## Problem

A spacer-patterned silicon fin has its two sidewalls at $z=0$ and $z=W$ and runs along $x$. The sidewalls meander: their positions are $z=\Delta_L(x)$ and $z=W+\Delta_R(x)$. Both displacements are positive along $+z$, are the same at all heights $y$, and have zero mean. Treat the fin as a one-valley model whose lowest subband across the fin has the real, normalised wave function $\psi(z)$.

**Data**

| Quantity | Value |
|---|---|
| Mean fin width $W$ | 6 nm |
| Effective mass across the fin, $m_z$ (assumed) | 0.9 $m_e$ |
| Effective mass along the fin, $m_x$ (assumed) | 0.2 $m_e$ |
| Rms displacement $\sigma$ of each sidewall | 0.5 nm |
| Correlation length $\Lambda$ | 10 nm |
| Correlation coefficient $c$ of the two sidewalls | 0.9 |
| Kinetic energy $E_x$ of the motion along $x$ | 10 meV |
| Shift $d$ of the pattern, part (d) | 3 nm |
| Field $F$ across the fin, part (e) | 0.001 V/nm |

Each sidewall has the autocorrelation $\langle\Delta(x)\Delta(x+X)\rangle=\sigma^2e^{-|X|/\Lambda}$.

**Conventions.** With $i,j=L,R$,

$$C_{ij}(X)=\langle\Delta_i(x)\Delta_j(x+X)\rangle,\qquad S_{ij}(q)=\int_{-\infty}^{\infty}C_{ij}(X)\,e^{-iqX}\,dX ,$$

and $S_L=S_{LL}$, $S_R=S_{RR}$. The elementary charge $e$ is positive.

**Questions**

(a) Derive the spectrum of the intrasubband roughness potential to first order in the displacements, for hard walls and any potential energy $U(z)$ inside the fin.

(b) Show that identical displacements cancel when $U$ is symmetric about the middle of the fin. Find the wall force for $U=0$.

(c) For $U=0$, find the intrasubband backscattering rate for independent sidewalls, and for sidewalls with $S_{LR}=cS$.

(d) Repeat for a right sidewall whose correlated pattern is shifted by $d$ along the fin, so that $C_{LR}(X)=c\,\sigma^2e^{-|X-d|/\Lambda}$.

(e) A field now gives $U(z)=eFz$, held fixed in space while the walls move. Find the rate for $S_{LR}=cS$, and for perfectly identical displacements.

## Solution

### (a) Potential and spectrum

Start with walls of finite height: the potential energy is $U_0$ outside the fin, and the mass is $m_z$ on both sides. Expand to first order in the displacements, and then let $U_0\to\infty$.

**Left wall.** If $\Delta_L>0$, the strip $0<z<\Delta_L$ changes from $U$ to $U_0$. The diagonal matrix element in the subband is, to first order,

$$V_L=[U_0-U(0)]\,\psi(0)^2\,\Delta_L .$$

If $\Delta_L<0$, a strip changes from $U_0$ to $U$, and the same formula holds with its sign.

Outside the wall $\psi$ decays as $e^{\kappa z}$ with $\kappa^2=2m_z(U_0-E)/\hbar^2$. Continuity of $\psi$ and $\psi'$ gives $\psi(0)=\psi'(0)/\kappa$, so

$$[U_0-U(0)]\,\psi(0)^2=\frac{\hbar^2}{2m_z}\,\psi'(0)^2\,\frac{U_0-U(0)}{U_0-E}\;\longrightarrow\;\frac{\hbar^2}{2m_z}\,\psi'(0)^2\equiv A .$$

**Right wall.** A positive $\Delta_R$ turns a strip of barrier into fin, so the sign is reversed. The magnitude follows in the same way:

$$B\equiv\frac{\hbar^2}{2m_z}\,\psi'(W)^2 .$$

The roughness potential felt by the motion along $x$ is therefore

$$V(x)=A\,\Delta_L(x)-B\,\Delta_R(x).$$

**Spectrum.** The autocorrelation of $V$ is

$$C_V(X)=A^2C_{LL}(X)+B^2C_{RR}(X)-AB\,[C_{LR}(X)+C_{RL}(X)] .$$

Because the roughness is stationary, $C_{RL}(X)=C_{LR}(-X)$. The displacements are real, so $S_{RL}=S_{LR}^*$. Hence

$$\boxed{S_V(q)=A^2S_L(q)+B^2S_R(q)-2AB\,\mathrm{Re}\,S_{LR}(q)}$$

### (b) Cancellation in a symmetric fin

Multiply the Schrödinger equation $-\frac{\hbar^2}{2m_z}\psi''+U\psi=E\psi$ by $2\psi'$ and integrate from $0$ to $W$. With $\psi(0)=\psi(W)=0$, integration by parts of the term in $U$ gives

$$-(B-A)-\int_0^W U'\psi^2\,dz=0\quad\Rightarrow\quad A-B=\langle U'\rangle .$$

If $U$ is symmetric about $z=W/2$, then $\psi^2$ is even and $U'$ is odd about that plane. So $\langle U'\rangle=0$ and $A=B$. The potential becomes

$$V(x)=-A\,[\Delta_R(x)-\Delta_L(x)] ,$$

which depends on the change of width alone. Identical displacements, $\Delta_L=\Delta_R$, give $V=0$ to first order.

For $U=0$ the wave function is $\psi=\sqrt{2/W}\,\sin(\pi z/W)$, and

$$A=B=\frac{\pi^2\hbar^2}{m_zW^3}=\frac{2E_1}{W},\qquad E_1=\frac{\pi^2\hbar^2}{2m_zW^2}.$$

The data give $E_1=$ 11.6 meV and

$A=B=$ 3.87 meV/nm.

This equals $-dE_1/dW$, as it must when one wall moves outward.

### (c) Backscattering rate

**Golden rule.** For a fin of length $\ell$, the matrix element from $k$ to $k'$ has the mean square $S_V(k'-k)/\ell$. Since $V$ does not depend on $y$, the state along the height is unchanged. Energy conservation leaves $k'=k$, which changes no momentum, and $k'=-k$. The rate into the second state is

$$\Gamma=\frac{2\pi}{\hbar}\,\frac{\ell}{2\pi}\int_{-\infty}^{0}dk'\,\frac{S_V(k'-k)}{\ell}\,\delta\!\left(\frac{\hbar^2k'^2}{2m_x}-\frac{\hbar^2k^2}{2m_x}\right)=\frac{m_x}{\hbar^3k}\,S_V(2k),\qquad k>0 .$$

**Wave number.** From $k=\sqrt{2m_xE_x}/\hbar$,

- $k=$ 0.229 nm⁻¹
- $q=2k=$ 0.458 nm⁻¹
- $m_x/(\hbar^3k)=$ 1.74 × 10¹⁰ meV⁻² nm⁻¹ s⁻¹

**Roughness spectrum.** The Fourier transform of the exponential autocorrelation is

$$S(q)=\frac{2\sigma^2\Lambda}{1+q^2\Lambda^2},$$

which is 0.227 nm³ at $q=2k$.

**Independent sidewalls.** Here $S_{LR}=0$ and $S_V=(A^2+B^2)S=$ 6.80 meV² nm. The rate is

$\Gamma_0=$ 1.18 × 10¹¹ s⁻¹.

**Sidewalls that meander together.** With $S_{LR}=cS$ and $A=B$,

$$S_V=(1-c)(A^2+B^2)S,\qquad \Gamma=(1-c)\,\Gamma_0 .$$

The factor $1-c$ is 0.100, and the rate is

$\Gamma=$ 1.18 × 10¹⁰ s⁻¹.

The same factor governs the width: its variance is $\langle(\Delta_R-\Delta_L)^2\rangle=2\sigma^2(1-c)$, an rms width fluctuation of 0.224 nm. Each sidewall still has the rms displacement of 0.5 nm.

### (d) Pattern shifted along the fin

Substituting $X=X'+d$ in the transform of $C_{LR}$ gives $S_{LR}=cS\,e^{-iqd}$. Its real part is $cS\cos qd$, so

$$\Gamma=\Gamma_0\,[1-c\cos(2kd)] .$$

With $2kd=$ 1.37 rad, the bracket is 0.825 and

$\Gamma=$ 9.76 × 10¹⁰ s⁻¹.

The shift weakens the cancellation although the correlation coefficient $c$ of the pattern is unchanged. At $2kd=\pi$ the formula gives $(1+c)\Gamma_0$: the two faces then add at this wave number.

The plot below shows $\Gamma$ against the shift $d$ for two values of $c$, with $U=0$, $W=$ 6 nm, $\sigma=$ 0.5 nm, $\Lambda=$ 10 nm and $E_x=$ 10 meV held fixed. Both curves start below the rate $\Gamma_0$ of independent sidewalls, cross it at $2kd=\pi/2$ and peak at $2kd=\pi$, where $d=$ 6.86 nm. The stronger correlation gives the larger swing about $\Gamma_0$.

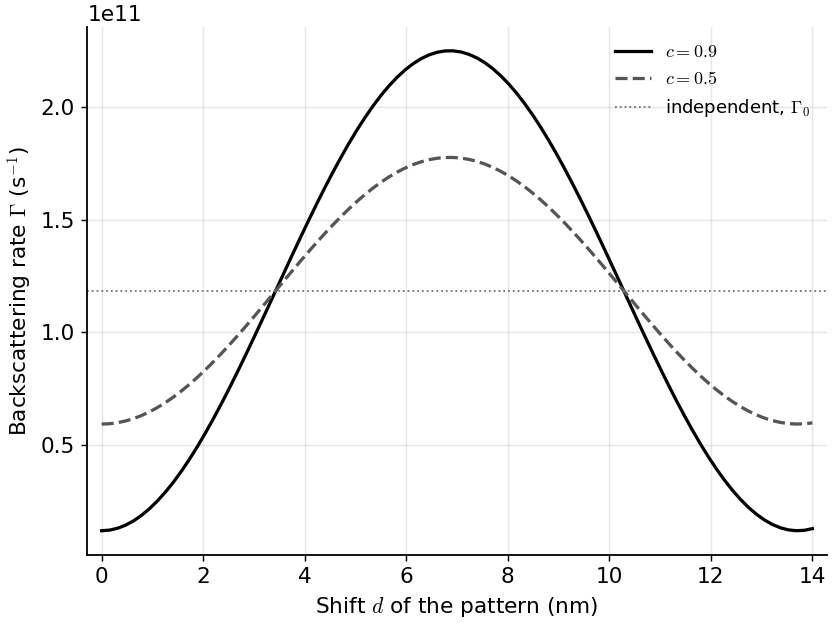

### (e) Field across the fin

**Wall forces.** Put $u=z/W$, $\psi(z)\propto\varphi(u)$ and $E=\hbar^2\varepsilon/(2m_zW^2)$. Then

$$-\varphi''+g\,u\,\varphi=\varepsilon\varphi,\qquad g=\frac{2m_zeFW^3}{\hbar^2},\qquad \varphi(0)=\varphi(1)=0 .$$

With $s(u)=g^{1/3}u-\varepsilon g^{-2/3}$ and $s_0=s(0)$, the solution that vanishes at $u=0$ is

$$\varphi(u)=\mathrm{Ai}(s)\,\mathrm{Bi}(s_0)-\mathrm{Bi}(s)\,\mathrm{Ai}(s_0).$$

For $g=$ 5.10, the condition $\varphi(1)=0$ has its lowest root at $\varepsilon=$ 12.4. Normalisation gives

$$A=\frac{\hbar^2}{2m_zW^3}\,\frac{\varphi'(0)^2}{\int_0^1\varphi^2du},\qquad B=\frac{\hbar^2}{2m_zW^3}\,\frac{\varphi'(1)^2}{\int_0^1\varphi^2du}.$$

The values are

- $A=$ 4.39 meV/nm
- $B=$ 3.39 meV/nm

Their difference is 1 meV/nm. This agrees with part (b), where $A-B=\langle U'\rangle=eF$.

**Partly correlated sidewalls.** With $S_L=S_R=S$ and $S_{LR}=cS$, the boxed result can be written as

$$S_V=\left[(A-B)^2+2AB(1-c)\right]S=\left[(eF)^2+2AB(1-c)\right]S .$$

The first term in the bracket is 1 meV²/nm² and the second is 2.98 meV²/nm². Multiplication by $S$ and by $m_x/(\hbar^3k)$ gives

$\Gamma=$ 1.57 × 10¹⁰ s⁻¹.

**Identical displacements.** For $\Delta_L=\Delta_R=\Delta$ the potential is $V=(A-B)\Delta=eF\Delta$. It leaves

$$\Gamma=\frac{m_x}{\hbar^3k}\,(eF)^2S(2k),$$

which is 3.96 × 10⁹ s⁻¹.

This remainder comes from the premise that $U$ stays fixed in space. If $U$ is instead carried along with the walls, it becomes $U(z-\Delta)=U(z)-\Delta\,U'(z)$ to first order. The added matrix element is $-\langle U'\rangle\Delta=-(A-B)\Delta$, and the total is zero again.

### Results

| Case | $\Gamma$ (s⁻¹) |
|---|---|
| $F=0$, independent sidewalls | 1.18 × 10¹¹ |
| $F=0$, $S_{LR}=cS$ | 1.18 × 10¹⁰ |
| $F=0$, correlated pattern shifted by $d$ | 9.76 × 10¹⁰ |
| Field fixed in space, $S_{LR}=cS$ | 1.57 × 10¹⁰ |
| Field fixed in space, identical displacements | 3.96 × 10⁹ |
| $F=0$, identical displacements | 0 |

These rates belong to the one-valley model with the assumed masses, hard walls and first order in the displacements.